# Appendix A. Dew temperature of a precursor delivery line

The problems below derive the temperature above which a diluted precursor vapour stays in the gas phase, and apply it to hafnium tetrachloride from a solid source at 170 °C.

**Conventions.** Temperatures $T$ in formulas are absolute, and $0\,^\circ\mathrm{C}$ is 273.15 K. Pressures are absolute. "Condensation" includes deposition of a solid from its vapour. The molar latent heat $L>0$ is the enthalpy of the vapour minus that of the condensed phase; for a solid source it is the enthalpy of sublimation. The dilution factor $\phi$ is the precursor mole fraction after dilution divided by that before it, so $0<\phi\le 1$.

**Premises.**

- The gas is an ideal mixture. The precursor vapour is a single species that neither reacts nor decomposes.
- The condensed phase is pure, has a flat surface and is the same phase at all temperatures considered. Its molar volume is set to zero.
- $L$ is constant over the temperatures considered.
- The flow is steady, and each line segment has uniform total pressure and composition. No precursor is lost from the gas, except at the cold spots of Problems 7 and 8(d).

## Problem 1. The saturation curve

Find the saturation pressure $p_s(T)$ in terms of its value at the source temperature $T_b$. Show that the carrier gas does not alter it.

**Solution.** At equilibrium the precursor has the same chemical potential in both phases:

$$\mu_c(T)=\mu^\circ(T)+RT\ln\frac{p_s(T)}{p^\circ}.$$

Here $\mu^\circ$ is the chemical potential of the vapour at the reference pressure $p^\circ$. The pressure derivative of $\mu_c$ is the molar volume of the condensed phase, which is zero by premise. Hence $\mu_c$ depends on $T$ alone, and $p_s$ is independent of the carrier pressure.

Divide by $T$ and differentiate. The Gibbs–Helmholtz relation at constant pressure, $d(\mu/T)/dT=-h/T^2$, with $h$ the molar enthalpy, gives

$$-\frac{h_c}{T^2}=-\frac{h_g}{T^2}+R\,\frac{d\ln p_s}{dT}.$$

With $L=h_g-h_c$ this becomes

$$\frac{d\ln p_s}{dT}=\frac{L}{RT^2}.$$

Integration from $T_b$ to $T$ at constant $L$ yields

$$p_s(T)=p_s(T_b)\exp\!\left[-\frac{L}{R}\left(\frac1T-\frac1{T_b}\right)\right].\tag{A1}$$

Since $L>0$, $p_s$ rises strictly with $T$.

## Problem 2. The dilution factor from the gas flows

A carrier with molar flow $\dot n_c$ leaves the source saturated at temperature $T_b$ and total pressure $P_b>p_s(T_b)$. A diluent with molar flow $\dot n_d=k\,\dot n_c$ is then added. Find $\phi$.

**Solution.** Saturation fixes the precursor mole fraction at the source outlet:

$$x_b=\frac{p_s(T_b)}{P_b}.$$

The precursor flow $\dot n_v$ satisfies $x_b=\dot n_v/(\dot n_v+\dot n_c)$, so

$$\dot n_v=\dot n_c\,\frac{x_b}{1-x_b},\qquad \dot n_v+\dot n_c=\frac{\dot n_c}{1-x_b}.$$

The diluent leaves $\dot n_v$ unchanged and raises the total flow. The ratio of the mole fractions is therefore the inverse ratio of the total flows:

$$\phi=\frac{\dot n_v+\dot n_c}{\dot n_v+\dot n_c+\dot n_d}=\frac{1}{1+k\,(1-x_b)}.\tag{A2}$$

For $k>0$ this exceeds $1/(1+k)$, the value obtained when the precursor's own share of the flow is left out. That simpler value understates the precursor mole fraction in the line.

## Problem 3. The partial pressure in the line

The diluted gas is brought to the line pressure $P_l$. Find the precursor partial pressure $p_l$.

**Solution.** The mole fraction in the line is $\phi x_b$. A change of total pressure without condensation leaves it unchanged. The partial pressure in an ideal mixture is the mole fraction times the total pressure, so

$$p_l=\phi\,x_b\,P_l=r\,p_s(T_b),\qquad r=\phi\,\frac{P_l}{P_b}.\tag{A3}$$

The line temperature does not appear. Heating at fixed $P_l$ expands the gas but changes neither its composition nor $p_l$. It prevents condensation by raising $p_s(T)$.

## Problem 4. The dew temperature

Find the temperature $T_d$ at which the gas in the line is saturated, and the condition for avoiding condensation. Compare the result with its linear approximation in $\ln r$.

**Solution.** The dew temperature is defined by $p_s(T_d)=p_l$. Equations (A1) and (A3) give

$$-\frac{L}{R}\left(\frac1{T_d}-\frac1{T_b}\right)=\ln r,$$

and therefore

$$\boxed{\;\frac1{T_d}=\frac1{T_b}-\frac{R}{L}\ln\!\left(\phi\,\frac{P_l}{P_b}\right)\;}\tag{A4}$$

A positive solution requires $\ln r<L/(RT_b)$, which holds for every $r\le1$.

The saturation ratio at a temperature $T$ in the line is

$$S(T)=\frac{p_l}{p_s(T)}=\exp\!\left[\frac{L}{R}\left(\frac1T-\frac1{T_d}\right)\right].\tag{A5}$$

Thus $S<1$ if and only if $T>T_d$. Condensation is avoided when the gas and every wall it touches are hotter than $T_d$.

For $r<1$, define $\varepsilon=(RT_b/L)\ln(1/r)>0$. Equation (A4) then reads

$$T_d=\frac{T_b}{1+\varepsilon}.$$

Its linear approximation is $T_b(1-\varepsilon)$. Because $(1-\varepsilon)(1+\varepsilon)=1-\varepsilon^2<1$, the approximation lies below $T_d$. A line heated to just above the linear estimate can therefore still condense precursor.

## Problem 5. The order of valve and diluent inlet

The pressure falls from $P_b$ to $P_l<P_b$ across a valve, and the diluent enters either after the valve or before it. Compare the dew temperatures along the two lines for equal $\phi<1$.

**Solution.** Equation (A4) applies to each segment with the dilution and pressure ratio reached there. Between source and first component, $r=1$ and $T_d=T_b$: this segment must be hotter than the source. After both components, $r=\phi P_l/P_b$ in either order, so the final dew temperature is the same.

The segment between the components differs:

$$\frac1{T_d}=\frac1{T_b}+\frac RL\ln\frac{P_b}{P_l}\quad\text{(valve first)},\qquad
\frac1{T_d}=\frac1{T_b}+\frac RL\ln\frac1\phi\quad\text{(diluent first)}.$$

The intermediate segment has the lower dew temperature when the component with the smaller factor, $P_l/P_b$ or $\phi$, comes first. The two increments of $1/T_d$ add up to the total increment in (A4).

## Problem 6. Errors in source temperature and latent heat

At fixed $r<1$, find how $T_d$ responds to $T_b$ and to $L$.

**Solution.** Differentiating (A4) with respect to $T_b$ gives $-T_d^{-2}\,\partial T_d/\partial T_b=-T_b^{-2}$, hence

$$\frac{\partial T_d}{\partial T_b}=\left(\frac{T_d}{T_b}\right)^2.\tag{A6}$$

This is less than 1, because $T_d<T_b$ for $r<1$. Differentiating with respect to $L$ gives

$$\frac{\partial T_d}{\partial L}=\frac{R\,T_d^2}{L^2}\ln\frac1r>0.\tag{A7}$$

The dew temperature rises with $L$. An upper bound on the latent heat therefore gives an upper bound on $T_d$, which is the safe side for choosing a line temperature.

## Problem 7. Loss at a cold spot

The line gas passes a spot at temperature $T_c<T_d$ and leaves it in equilibrium with the deposit, still at total pressure $P_l$. Find the fraction $f$ of the precursor that is lost.

**Solution.** The precursor mole fraction is $y_l=\phi x_b$ before the spot. After it, the gas is saturated at $T_c$, so

$$y_c=\frac{p_s(T_c)}{P_l}=\frac{y_l}{S(T_c)}.$$

The flow of carrier plus diluent, $\dot n_i=\dot n_c+\dot n_d$, passes unchanged. A mole fraction $y$ corresponds to a precursor flow $\dot n_i\,y/(1-y)$. Hence

$$f=1-\frac{y_c\,(1-y_l)}{y_l\,(1-y_c)}.\tag{A8}$$

Since $y_c<y_l$, the factor $(1-y_l)/(1-y_c)$ is below 1, and $f$ exceeds $1-1/S(T_c)$. The gas leaving the spot has the dew temperature $T_c$. Reheating it downstream does not restore the lost precursor.

## Problem 8. Hafnium tetrachloride from a solid source

Solid hafnium tetrachloride is held at 170 °C and a total pressure of 5000 Pa. The saturated gas passes a valve into a line at 1000 Pa, where a diluent flow 3 times the carrier flow is added. The model uses an assumed constant sublimation enthalpy of 100 kJ/mol and an assumed saturation pressure of 100 Pa at the source temperature. The results are those of this model.

(a) Find the dew temperature in each segment.
(b) Decide where a line temperature of 140 °C avoids condensation.
(c) Find the effect of a higher latent heat.
(d) Find the loss at a cold spot of 110 °C after the diluent inlet.

**Solution.** The source temperature is $T_b=$ 443.15 K.

**(a)** The mole fraction at the source outlet is $x_b=$ 0.0200. Equation (A2) gives $\phi=$ 0.254, and after the diluent inlet $r=$ 0.0508. Equation (A4) gives the following values.

| Segment | $r$ | Dew temperature (°C) |
|---|---|---|
| Source to valve | 1 | 170.0 |
| Valve to diluent inlet | 0.200 | 145.2 |
| After diluent inlet | 0.0508 | 126.1 |

The linear approximation of Problem 4 would put the last value at 121.3 °C, which is 4.8 K too low.

If the diluent entered before the valve, the intermediate segment would have a dew temperature of 148.7 °C. This is higher than with the valve first, because here $P_l/P_b<\phi$.

**(b)** After the diluent inlet, 140 °C lies above the dew temperature, and (A5) gives a saturation ratio of 0.364. Condensation is avoided there. Between valve and diluent inlet the same temperature lies below the dew temperature, and it also lies below that of the segment from source to valve. These two segments need temperatures above 145.2 °C and 170.0 °C, respectively. Applying the final dew temperature to the whole line would thus leave its first two segments open to deposition.

The full dew temperature and its linear approximation meet at $r=1$ and separate as $r$ falls, with the approximation on the low side. Both are plotted against $r$ for a source at 170 °C and a sublimation enthalpy of 100 kJ/mol. The horizontal line at 140 °C lies below the full curve at the value of $r$ between valve and diluent inlet, and above it at the value after the diluent inlet.

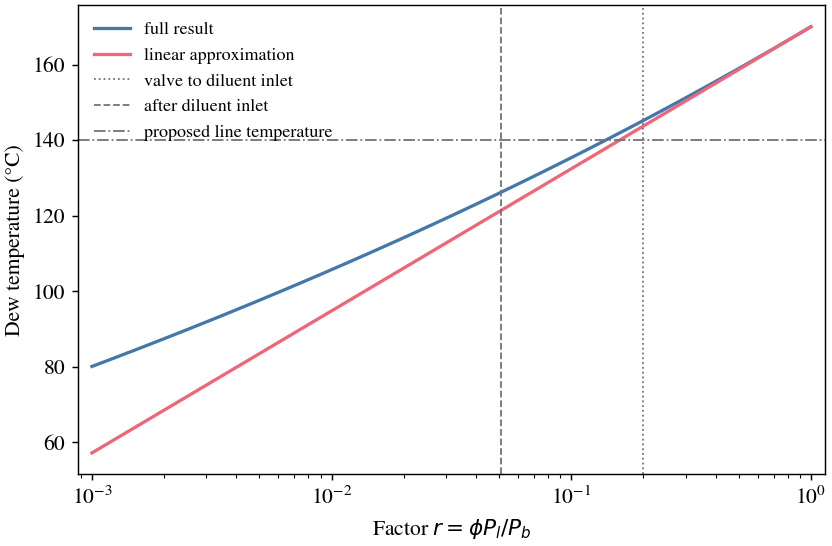

**(c)** With an assumed higher sublimation enthalpy of 110 kJ/mol and unchanged $r$, the dew temperature after the diluent inlet becomes 129.8 °C. By (A7), every smaller $L$ gives a lower value. The setting of 140 °C therefore remains sufficient in this segment for all latent heats up to the higher value.

By (A6), the final dew temperature at the original $L$ shifts by 0.812 K per kelvin of source temperature when $r$ is held fixed.

**(d)** At 110 °C the gas after the diluent inlet has a saturation ratio of 3.56. Equation (A8) gives a lost fraction of 72.0 %. The cold spot lies 16.1 K below the dew temperature of the gas reaching it.

The temperature requirement thus follows the gas state: above 170.0 °C up to the valve, above 145.2 °C up to the diluent inlet, and above 126.1 °C beyond it.